# Hourglass waist of a through-glass via

A plate of initial thickness $H$ contains a straight laser-modified track, perpendicular to its faces and of zero initial radius. Etchant attacks both faces from $t=0$. The track etches along its axis at speed $v_m$, and unmodified glass etches isotropically at $v_b<v_m$. Both rates are constant in time and depth.

The goal is the ratio of the waist diameter to the mouth diameter after the two etched channels have met. Two moving straight lines and one mirror line suffice to find it.

**Conventions.** Depth $z$ is measured downward from the original upper face, and $r$ is the distance from the track axis. The mouth is the rim at the receded face, the waist is the narrowest section, and $D_m$ and $D_w$ are their diameters.

**Numbers.** The model plate of fused silica has $H$ = 300 µm and $v_m/v_b$ = 100. The bulk rate is an assumed parameter, $v_b$ = 0.3 nm/s, so $v_m$ = 30 nm/s. Times and diameters below are results of this model.

## Step 1. Reduce the plate to three lines

The arrangement is symmetric about the mid-plane $z=H/2$ and about the axis. One quarter of an axial section, $r\ge 0$ and $0\le z\le H/2$, therefore describes the whole via.

Two lines bound the glass in this quarter:

- the face, which moves down at $v_b$;
- the via wall, which moves along its own normal at $v_b$.

The third line is the mirror $z=H/2$, which stays fixed.

> **Predict.** The wall moves at $v_b$ along its normal, yet its tip must run down the axis at the larger speed $v_m$. What tilt makes both statements true?

Let the wall make an angle $\theta$ with the axis. Its unit normal, pointing into the glass, is $(\cos\theta,\sin\theta)$ in the $(r,z)$ plane. The wall starts from the point where the track meets the face, so at time $t$ it is the line

$$r\cos\theta+z\sin\theta=v_bt .$$

On the axis, $r=0$ gives $z=v_bt/\sin\theta$. This must equal $v_mt$, hence

$$\sin\theta=\frac{v_b}{v_m},\qquad \tan\theta=\frac{v_b}{\sqrt{v_m^2-v_b^2}} .$$

For the given rate ratio, $\theta$ is 0.573 degrees. The face is the line $z=v_bt$. Both moving lines thus lie at the same distance $v_bt$ from the starting point, with different normals.

## Step 2. Find the two corners

Solving the wall equation for the radius gives

$$r(z,t)=(v_mt-z)\tan\theta .$$

The radius falls with depth down to the mid-plane, and the mirror image widens again below it. After breakthrough the waist therefore lies at $z=H/2$.

> **Predict.** At what depth should the mouth radius be evaluated: at $z=0$, or somewhere else?

The original face has been etched away. The rim is the corner where the wall meets the receded face, at $z=v_bt$. The two diameters are

$$D_m=2(v_m-v_b)\,t\tan\theta,\qquad D_w=2\left(v_mt-\frac H2\right)\tan\theta .$$

The two channels meet when each tip has travelled $H/2$, at $t_0=H/(2v_m)$, which is 5000 s in the model. The faces themselves would meet at $t=H/(2v_b)$, when no glass is left. These two times bound the interval in which the via has a waist.

## Step 3. Take the ratio

> **Predict.** Does the ratio depend on the wall angle separately, once the two rates, the thickness and the time are fixed?

The factor $2\tan\theta$ is common to both diameters and cancels:

$$\boxed{\frac{D_w}{D_m}=\frac{v_mt-H/2}{(v_m-v_b)\,t}},\qquad \frac{H}{2v_m}\le t<\frac{H}{2v_b}.$$

With $\tau=t/t_0$ and $\kappa=v_m/v_b$, the same result reads

$$\frac{D_w}{D_m}=\frac{1-1/\tau}{1-1/\kappa},\qquad 1\le\tau<\kappa .$$

The assumed value of $v_b$ sets the clock, but it does not affect the ratio at a chosen $\tau$ and $\kappa$.

## Step 4. Put in numbers

Take $t=3t_0$, which is 15000 s.

> **Predict.** If the recession of the faces were ignored, the ratio would be $1-1/3=2/3$. Does the recession raise or lower it?

Recession moves the rim down to a narrower part of the cone. The mouth becomes smaller while the waist is unchanged, so the ratio rises. Each face has lost 4.50 µm, and the ratio is 0.673. The same formulas give the course of the etch:

| $t/t_0$ | $D_m$ (µm) | $D_w$ (µm) | $D_w/D_m$ |
|---:|---:|---:|---:|
| 1 | 2.97 | 0 | 0 |
| 2 | 5.94 | 3.00 | 0.505 |
| 3 | 8.91 | 6.00 | 0.673 |
| 10 | 29.7 | 27.0 | 0.909 |

## Step 5. See why the waist catches up

> **Predict.** Both diameters grow with time. Does the difference between them grow, stay constant or shrink?

Subtracting the two expressions gives

$$D_m-D_w=(H-2v_bt)\tan\theta .$$

The bracket is the remaining plate thickness. It shrinks as the faces recede, and the difference shrinks with it. The difference stays positive while glass remains, so $D_w/D_m<1$ throughout the stated interval.

Differentiating the ratio gives

$$\frac{d}{dt}\left(\frac{D_w}{D_m}\right)=\frac{H}{2(v_m-v_b)t^2}>0 .$$

The ratio rises from 0 at breakthrough and tends to 1 as $t\to H/(2v_b)$.

Compared with the ratio $1-1/\tau$ that ignores the recession of the faces, the full $D_w/D_m$, plotted against $\tau=t/t_0$ for three fixed values of $\kappa$, is higher at every time after breakthrough. The gap is slight for the model's $\kappa$ = 100 and widens as $\kappa$ falls. For the smallest $\kappa$ the ratio reaches 1 at the right-hand edge, where no glass is left.

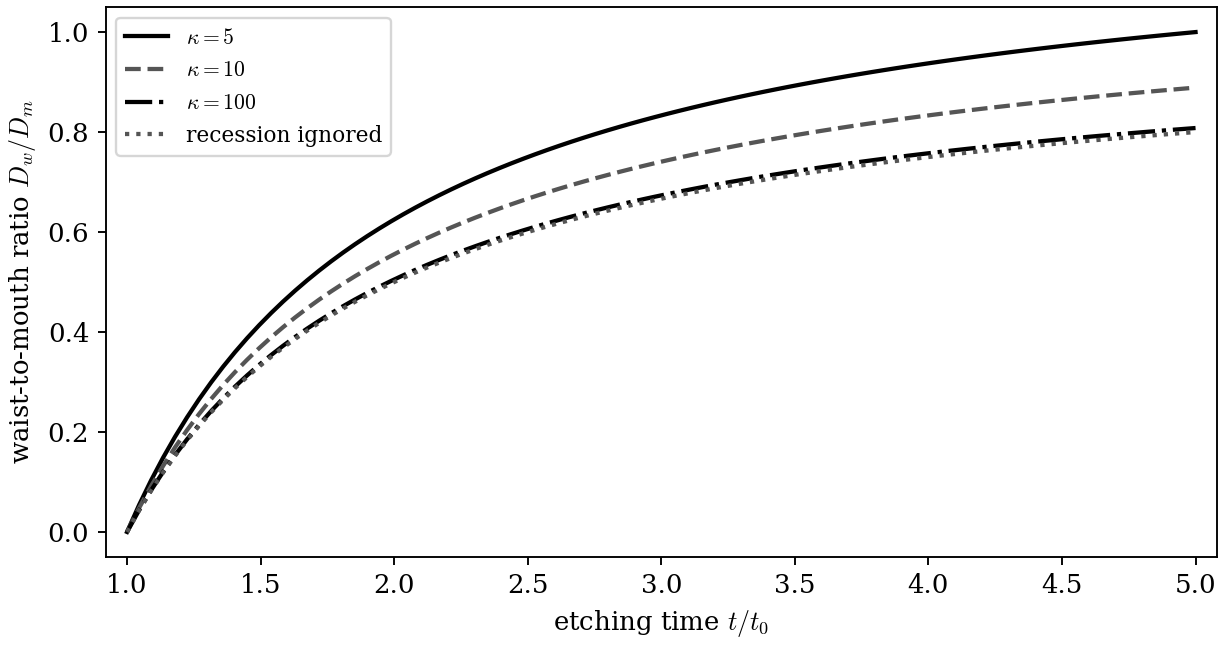

## Step 6. Compare with the full track

The general description treats every exposed point of the track as a source from which etching spreads into the glass at $v_b$. A track point at depth $s$ in the upper half is exposed at time $s/v_m$. Etching that starts there reaches the point $(r,z)$ at

$$T(s)=\frac{s}{v_m}+\frac{\sqrt{r^2+(z-s)^2}}{v_b}.$$

The arrival from the track is the smallest of these times.

> **Predict.** Does the earliest arrival come from the track point at the same depth, from above it or from below it?

The length of a vector is at least its projection on any unit vector. Projecting on $(\cos\theta,\sin\theta)$ gives

$$\sqrt{r^2+(z-s)^2}\ge r\cos\theta+(z-s)\sin\theta .$$

Divide by $v_b$, add $s/v_m$, and use $\sin\theta/v_b=1/v_m$. The terms in $s$ cancel:

$$T(s)\ge\frac{r\cos\theta+z\sin\theta}{v_b}.$$

Equality holds for $s=z-r\tan\theta$. For $r>0$ the earliest arrival thus comes from a track point above, which was exposed sooner. Setting the minimum equal to $t$ returns the wall line of Step 1.

Two checks complete the comparison.

**Is the source on the track?** This needs $r\tan\theta\le z$. If instead $r\tan\theta>z>0$, then

$$r\cos\theta+z\sin\theta>\frac{z\cos^2\theta}{\sin\theta}+z\sin\theta=\frac{z}{\sin\theta}>z ,$$

and the receding face, which arrives at $z/v_b$, gets there first.

**Can the lower half interfere?** Seen from the lower face, the same point has depth $H-z\ge z$. Replacing $z$ by $H-z$ cannot make either arrival earlier.

The arrival time throughout the upper half is therefore

$$T(r,z)=\frac{1}{v_b}\min\left(z,\;r\cos\theta+z\sin\theta\right).$$

These are the two moving lines of the small model. The three-line model and the continuous track give the same glass boundary, and hence the same ratio.

At $t$ = 15000 s, a numerical minimisation over the source position gives an arrival time of 15000 s at the waist corner and 15000 s at the mouth corner.

## Step 7. Choose an etching time

> **Predict.** To reach a chosen ratio $q=D_w/D_m$ with $0\le q<1$, which equation must be solved for $t$, and is it linear?

The boxed result gives $v_mt-H/2=q(v_m-v_b)t$, which is linear in $t$. Hence

$$t_q=\frac{H}{2\left[v_m-q(v_m-v_b)\right]} .$$

For a target of $q$ = 0.9, the model needs 4.59 × 10⁴ s, or 9.17 times the breakthrough time. The mouth is then 27.2 µm wide, and 272 µm of plate thickness remains.

## Check yourself

**1.** At what multiple of $t_0$ is the waist half as wide as the mouth?

*Answer.* Setting $q=1/2$ gives $t_q/t_0=2\kappa/(\kappa+1)$, which is 1.98 here.

**2.** Both rates are doubled and the etching time is halved. What happens to the two diameters?

*Answer.* Neither changes. The products $v_mt$ and $v_bt$ are the same as before, and so is $\theta$, which depends on the ratio of the rates.